# Half-quantised thermal Hall conductance of a chiral Majorana edge

A gapped two-dimensional superconductor with Bogoliubov–de Gennes (BdG) Chern number $C$ has the thermal Hall conductance

$$\frac{\kappa_{xy}}{T}=C\,\frac{\pi^2k_B^2}{6h}=c\,\frac{\pi^2k_B^2}{3h},\qquad c=\frac C2 ,$$

when its edge branches carry the heat. This guide derives the result twice, first by counting excitations and then from the analytic structure of a correlation function. At each **Predict**, cover the lines below it and write down your answer before reading on.

## 1. Conventions

**Counting.** Write the Hamiltonian as $H=\frac12\sum_{\mathbf k}\Psi_{\mathbf k}^\dagger\mathcal H_{\mathbf k}\Psi_{\mathbf k}$, where $\Psi_{\mathbf k}$ contains $c_{\mathbf k\sigma}$ and $c^\dagger_{-\mathbf k\sigma}$ for both spins. The integer $C$ is the Chern number of the negative-energy bands of this full matrix. Every fermion appears twice in $\Psi$, so an edge solution at $(k,E)$ has a partner at $(-k,-E)$, and the operator of the partner is the Hermitian conjugate of the first. The independent excitations are therefore the solutions with $E>0$.

By the bulk–boundary correspondence, the edge spectrum of $\mathcal H$ has a net number $C$ of branches crossing zero energy. The sign of $C$ is chosen so that $C>0$ means net counterclockwise circulation. We take all branches to circulate the same way; section 5 lifts this restriction.

**Heat.** Energies are measured from the chemical potential, so the energy current of the excitations is their heat current. Let $J(T)$ be the total heat current along one edge at temperature $T$, with the ground-state value subtracted.

**Geometry.** A strip runs along $x$ and has width $W$. For $C>0$, the lower edge carries heat towards $+x$ and the upper edge towards $-x$. With the lower edge at $T_1$ and the upper edge at $T_2$, the net current is

$$I_x=J(T_1)-J(T_2).$$

The conductivity is defined by $j_x=-\kappa_{xy}\,\partial_yT$. Here $j_x=I_x/W$ and $\partial_yT=(T_2-T_1)/W$.

**Predict.** What happens to $W$, and what must be known about $J(T)$?

The width cancels, leaving $\kappa_{xy}=I_x/(T_1-T_2)$. For a vanishing temperature difference,

$$\kappa_{xy}=\frac{dJ}{dT}.$$

The task is now to find $J(T)$. The two routes do this in different ways.

## 2. Route one: count the excitations

### Step 1: write the current

Consider one branch $E(k)$ that crosses zero at $k_0$ and is positive for $k>k_0$. Its excitations are independent fermions with Gibbs weight $e^{-H/k_BT}$, so a state of energy $E$ has the mean occupation

$$f(E)=\frac1{e^{E/k_BT}+1}.$$

There are $dk/2\pi$ states per unit length in the interval $dk$. Each occupied state carries energy $E$ at the group velocity $\hbar^{-1}dE/dk$. Hence

$$J_1=\int_{k_0}^{\infty}\frac{dk}{2\pi}\;\frac1\hbar\frac{dE}{dk}\;E\,f(E).$$

**Predict.** If the velocity of the branch is doubled, does $J_1$ double?

It does not. Changing the variable from $k$ to $E$ absorbs the velocity:

$$J_1=\frac1h\int_0^\infty E\,f(E)\,dE .$$

A faster branch moves each excitation faster but has fewer states per unit length and energy, and the two factors cancel. The step needs a differentiable $E(k)$ with the stated end values, but no straight dispersion. The upper limit is infinity because we assume that the branch extends far above $k_BT$.

### Step 2: evaluate the integral

With $u=E/k_BT$,

$$J_1=\frac{(k_BT)^2}{h}\int_0^\infty\frac{u\,du}{e^u+1}.$$

For $u>0$, the geometric series is

$$\frac1{e^u+1}=\sum_{n=1}^{\infty}(-1)^{n-1}e^{-nu}.$$

**Predict.** What does each term give, and what is the sum?

Since $\int_0^\infty u\,e^{-nu}du=1/n^2$, the integral equals

$$1-\frac1{2^2}+\frac1{3^2}-\dots$$

This is the sum of all inverse squares minus twice the sum over even $n$. The full sum is $\pi^2/6$, and its even part is one quarter of that. The result is

$$\frac{\pi^2}{6}-2\cdot\frac14\cdot\frac{\pi^2}{6}=\frac{\pi^2}{12}.$$

The exchange of sum and integral is permitted because $\sum 1/n^2$ converges absolutely. Therefore

$$J_1=\frac{\pi^2(k_BT)^2}{12h}=\frac{\pi(k_BT)^2}{24\hbar}.$$

### Step 3: differentiate and add the branches

The $C$ branches on the edge share the temperature $T$, so $J=CJ_1$. With $\kappa_{xy}=dJ/dT$,

$$\boxed{\frac{\kappa_{xy}}T=C\,\frac{\pi^2k_B^2}{6h}}$$

The first route is complete.

## 3. Route two: let analyticity fix the correlator

This route uses no occupation function and no integral over energies. It starts from a field on the edge and asks which correlation function is compatible with thermal equilibrium.

### Step 1: define the field

Let $\gamma(x)=\gamma^\dagger(x)$ be a Majorana field with

$$\{\gamma(x),\gamma(y)\}=\delta(x-y),\qquad H=-\frac{i\hbar v}{2}\int dx\,\gamma\,\partial_x\gamma,\qquad v>0 .$$

The Heisenberg equation $i\hbar\,\partial_t\gamma=[\gamma,H]=-i\hbar v\,\partial_x\gamma$ gives $\gamma(x,t)=\gamma(x-vt)$. The energy density $\varepsilon$ moves in the same way. From $\partial_t\varepsilon+\partial_xJ_1=0$, with both quantities measured from the ground state, it follows that

$$J_1=v\,\langle\varepsilon\rangle .$$

Define the thermal correlator $G(x-vt)=\langle\gamma(x,t)\gamma(0,0)\rangle$ and the thermal length $L=\hbar v/k_BT$.

### Step 2: use thermal equilibrium

Put $t=-i\tau$, so that the argument becomes $z=x+iv\tau$. The operators in the trace are then separated by $e^{-\tau H/\hbar}$ and $e^{-(1/k_BT-\tau/\hbar)H}$. Both factors damp high energies when $0<\tau<\hbar/k_BT$. We therefore take $G(z)$ to be analytic in the strip $0<\operatorname{Im}z<L$.

**Predict.** What does $G$ become at the top of the strip, $z=x+iL$?

At $\tau=\hbar/k_BT$, the cyclic property of the trace exchanges the two operators:

$$G(x+iL)=\langle\gamma(0)\gamma(x)\rangle=\delta(x)-G(x).$$

The last form uses the anticommutator. Away from $x=0$, this says $G(x+iL)=-G(x)$. We use this relation, $G(z+iL)=-G(z)$, to continue $G$ into the neighbouring strips. Across the real axis the continued function has the jump

$$G(x+i0)-G(x-i0)=\delta(x).$$

### Step 3: identify the function

Since $\dfrac1{x+i0}-\dfrac1{x-i0}=-2\pi i\,\delta(x)$, the jump is that of a simple pole $i/(2\pi z)$.

**Predict.** Which elementary function has this pole at the origin and changes sign under $z\to z+iL$?

A candidate is

$$G_0(z)=\frac{i}{2L\,\sinh(\pi z/L)} .$$

Near the origin, $\sinh(\pi z/L)\approx\pi z/L$, which gives $i/(2\pi z)$. Adding $iL$ to $z$ adds $i\pi$ to the argument of the hyperbolic sine and reverses its sign.

To show that $G=G_0$, consider $D=G-G_0$. Its boundary values on the two sides of the real axis agree, so $D$ is analytic across that axis by the edge-of-the-wedge theorem. The sign rule carries this to every line $\operatorname{Im}z=nL$, and $D$ is entire. We assume that $G$ remains bounded at large $|\operatorname{Re}z|$ throughout the closed strip. Then $D$ is bounded everywhere, and Liouville's theorem makes it a constant. A constant that changes sign under a shift must vanish. Hence $G=G_0$.

### Step 4: extract the energy density

Separate the two fields in the energy density by a distance $s$, so that they stand at $x+s$ and $x$. Because $\langle\gamma(x+s)\gamma(x)\rangle=G(s)$, differentiating the second field gives $-G'(s)$. Thus

$$\langle\varepsilon\rangle=-\frac{i\hbar v}{2}\bigl[-G'(s)\bigr]=\frac{i\hbar v}{2}\,G'(s),\qquad s\to0,$$

after subtraction of the ground-state part. That part follows from $T\to0$, or $L\to\infty$, where $G\to i/(2\pi s)$.

**Predict.** Expand $G$ to first order in $s$. Which term survives the subtraction?

Using $1/\sinh w=1/w-w/6+\dots$,

$$G(s)=\frac{i}{2\pi s}-\frac{i\pi s}{12L^2}+\dots$$

The first term is the ground-state correlator. The second has the slope $-i\pi/(12L^2)$, and so

$$\langle\varepsilon\rangle=\frac{i\hbar v}{2}\left(-\frac{i\pi}{12L^2}\right)=\frac{\pi\hbar v}{24L^2}=\frac{\pi(k_BT)^2}{24\hbar v}.$$

The thermal energy density depends on $v$. The current does not:

$$J_1=v\langle\varepsilon\rangle=\frac{\pi(k_BT)^2}{24\hbar}.$$

### Step 5: assemble the edge

An edge with $C$ Majorana fields has $J=CJ_1$, even if their velocities differ. A complex chiral fermion $\psi$ fits the same count. Write $\psi=(\gamma_1+i\gamma_2)/\sqrt2$; then $-i\hbar v\int\psi^\dagger\partial_x\psi$ becomes the sum of two Majorana Hamiltonians, because the cross terms cancel after integration by parts, up to a constant. One complex branch thus counts as two Majorana branches.

Differentiating the total current gives

$$\frac{dJ}{dT}=C\,\frac{\pi k_B^2T}{12\hbar},\qquad\boxed{\frac{\kappa_{xy}}T=C\,\frac{\pi^2k_B^2}{6h}}$$

where $\hbar=h/2\pi$ was used. The second route is complete.

## 4. Apply it to a chiral d+id state

Take a model two-dimensional spin-singlet superconductor with one parabolic band. Let $q$ be the wave number divided by the Fermi wave number and $\varphi$ the direction of $\mathbf k$. In units of the Fermi energy, the band energy and pairing amplitude are

$$\xi=q^2-1,\qquad \Delta=g(q)\,e^{2i\varphi},\qquad g=\frac{d\,q^2}{1+q^2},\quad d>0 .$$

The factor $e^{2i\varphi}$ is the d+id winding. The gap does not close: $\xi$ vanishes at $q=1$, where $g=d/2$.

The spinor $(c_{\mathbf k\uparrow},c^\dagger_{-\mathbf k\downarrow})$ gives a $2\times2$ block described by the vector $\mathbf b=(g\cos2\varphi,\,g\sin2\varphi,\,\xi)$, up to a reflection that reverses the sense of winding. The magnitude of the block's Chern number is the number of times that $\mathbf b/|\mathbf b|$ covers the unit sphere:

$$N=\frac1{4\pi}\int_0^\infty dq\int_0^{2\pi}d\varphi\;\frac{\mathbf b\cdot(\partial_q\mathbf b\times\partial_\varphi\mathbf b)}{|\mathbf b|^3}.$$

The integrand works out to $-2\,\partial_q\bigl(\xi/\sqrt{\xi^2+g^2}\bigr)$. The bracket rises from $-1$ at $q=0$ to $+1$ as $q\to\infty$, so

$$N=\frac{2\pi}{4\pi}\,(-2)\,(1+1)=-2,\qquad |N|=2 .$$

**Predict.** Is the $C$ in the boxed formula equal to 2 for this state?

It is 4. The full matrix $\mathcal H$ also contains the block of $(c_{\mathbf k\downarrow},c^\dagger_{-\mathbf k\uparrow})$. For even singlet pairing, that block has $-\Delta$ in place of $\Delta$. The sign change rotates $\mathbf b$ by $\pi$ about its third axis and preserves the covering number. The two blocks add to $|C|=4$. We choose the chirality for which $C=+4$.

One block taken alone, without the factor $\frac12$, describes two complex chiral branches. These equal four Majorana branches, so both counts give $c=2$.

| Edge | $C$ | $c$ | $\kappa_{xy}/T$ (W/K²) |
|---|---|---|---|
| One Majorana branch | 1 | 1/2 | 4.73 × 10⁻¹³ |
| One complex branch | 2 | 1 | 9.46 × 10⁻¹³ |
| Singlet d+id model | 4 | 2 | 1.89 × 10⁻¹² |

### A strip with two temperatures

Let the lower edge be at 0.305 K and the upper edge at 0.295 K.

**Predict.** Does the finite temperature difference require a correction to the linear formula?

Since $J$ is proportional to $T^2$,

$$I_x=C\frac{\pi^2k_B^2}{12h}(T_1^2-T_2^2)=C\frac{\pi^2k_B^2}{6h}\,\bar T\,(T_1-T_2),\qquad \bar T=\frac{T_1+T_2}{2}.$$

The linear formula evaluated at the mean temperature already gives the full difference. For the d+id model, the net heat current is 5.68 × 10⁻¹⁵ W.

For an assumed edge velocity of 10⁴ m/s, the thermal length at $\bar T$ is 255 nm. Another velocity changes this length but leaves $I_x$ unchanged.

### What a finite gap removes

Suppose that each branch ends at a temperature-independent bulk gap $E_g$. With $a=E_g/k_BT$, differentiating the current of route one gives

$$\frac{dJ_1}{dT}=\frac{k_B^2T}{h}\int_0^{a}\frac{u^2e^u}{(e^u+1)^2}\,du .$$

For $a\to\infty$, the integral is $\pi^2/6$. Since $e^u/(e^u+1)^2<e^{-u}$, the missing fraction is below

$$\frac{6}{\pi^2}\int_a^\infty u^2e^{-u}du=\frac6{\pi^2}(a^2+2a+2)\,e^{-a}.$$

With an assumed gap of 0.3 meV and $T=\bar T$, this bound is 8.9 × 10⁻⁴. It concerns the edge branches of the model; heat carried by bulk excitations is a separate contribution, which the model leaves out.

How far can the temperature rise before the finite gap spoils the quantised edge value? The plot shows $dJ_1/dT$ divided by its value for $a\to\infty$, with $E_g$ held at 0.3 meV, together with the lower limit that follows from the bound. At $\bar T$ the branch is still on the plateau; at higher temperatures its contribution falls away, and the lower limit drops faster than the integral itself.

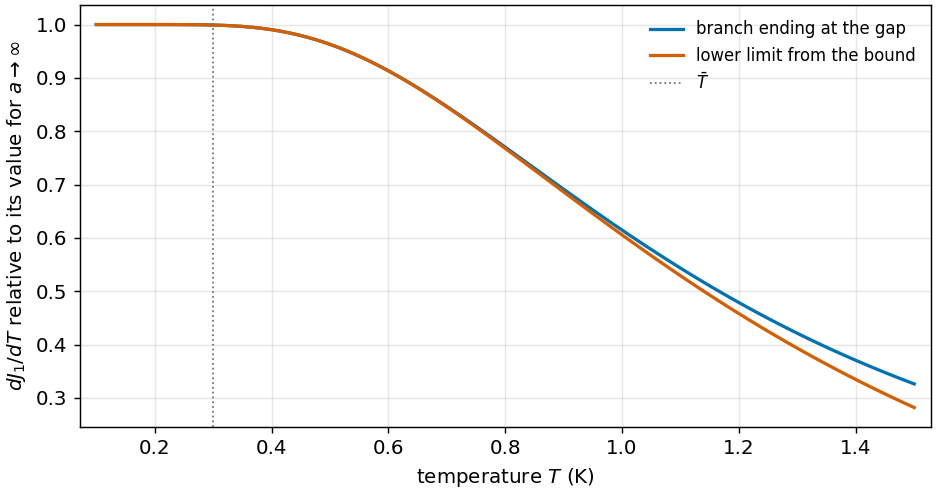

## 5. What each route assumes

**Both routes** assume a gapped bulk, $C$ edge branches given by the bulk–boundary correspondence, one temperature per edge, and heat carried by the edge branches alone. They share the geometry that turns $J(T)$ into $\kappa_{xy}$.

**Route one** further assumes:

- independent fermionic excitations with the Fermi occupation;
- a differentiable branch that starts at zero energy and extends far above $k_BT$;
- an energy current equal to energy times group velocity, summed over occupied states.

It does not assume a linear dispersion.

**Route two** further assumes:

- a Majorana field with a linear dispersion and one velocity per field;
- a thermal correlator that is analytic in the strip and bounded at large distance;
- an energy density defined relative to the ground state.

It does not assume an occupation function. The thermal sign rule and the anticommutator take its place.

**Predict.** An edge has $N_+$ counterclockwise and $N_-$ clockwise branches, all at the same temperature. What replaces $C$ in the current?

Each clockwise branch contributes $-J_1$. The total is $(N_+-N_-)J_1$, and the bulk–boundary correspondence identifies $N_+-N_-$ with $C$. The boxed result therefore holds for such an edge too, provided that its branches share one temperature.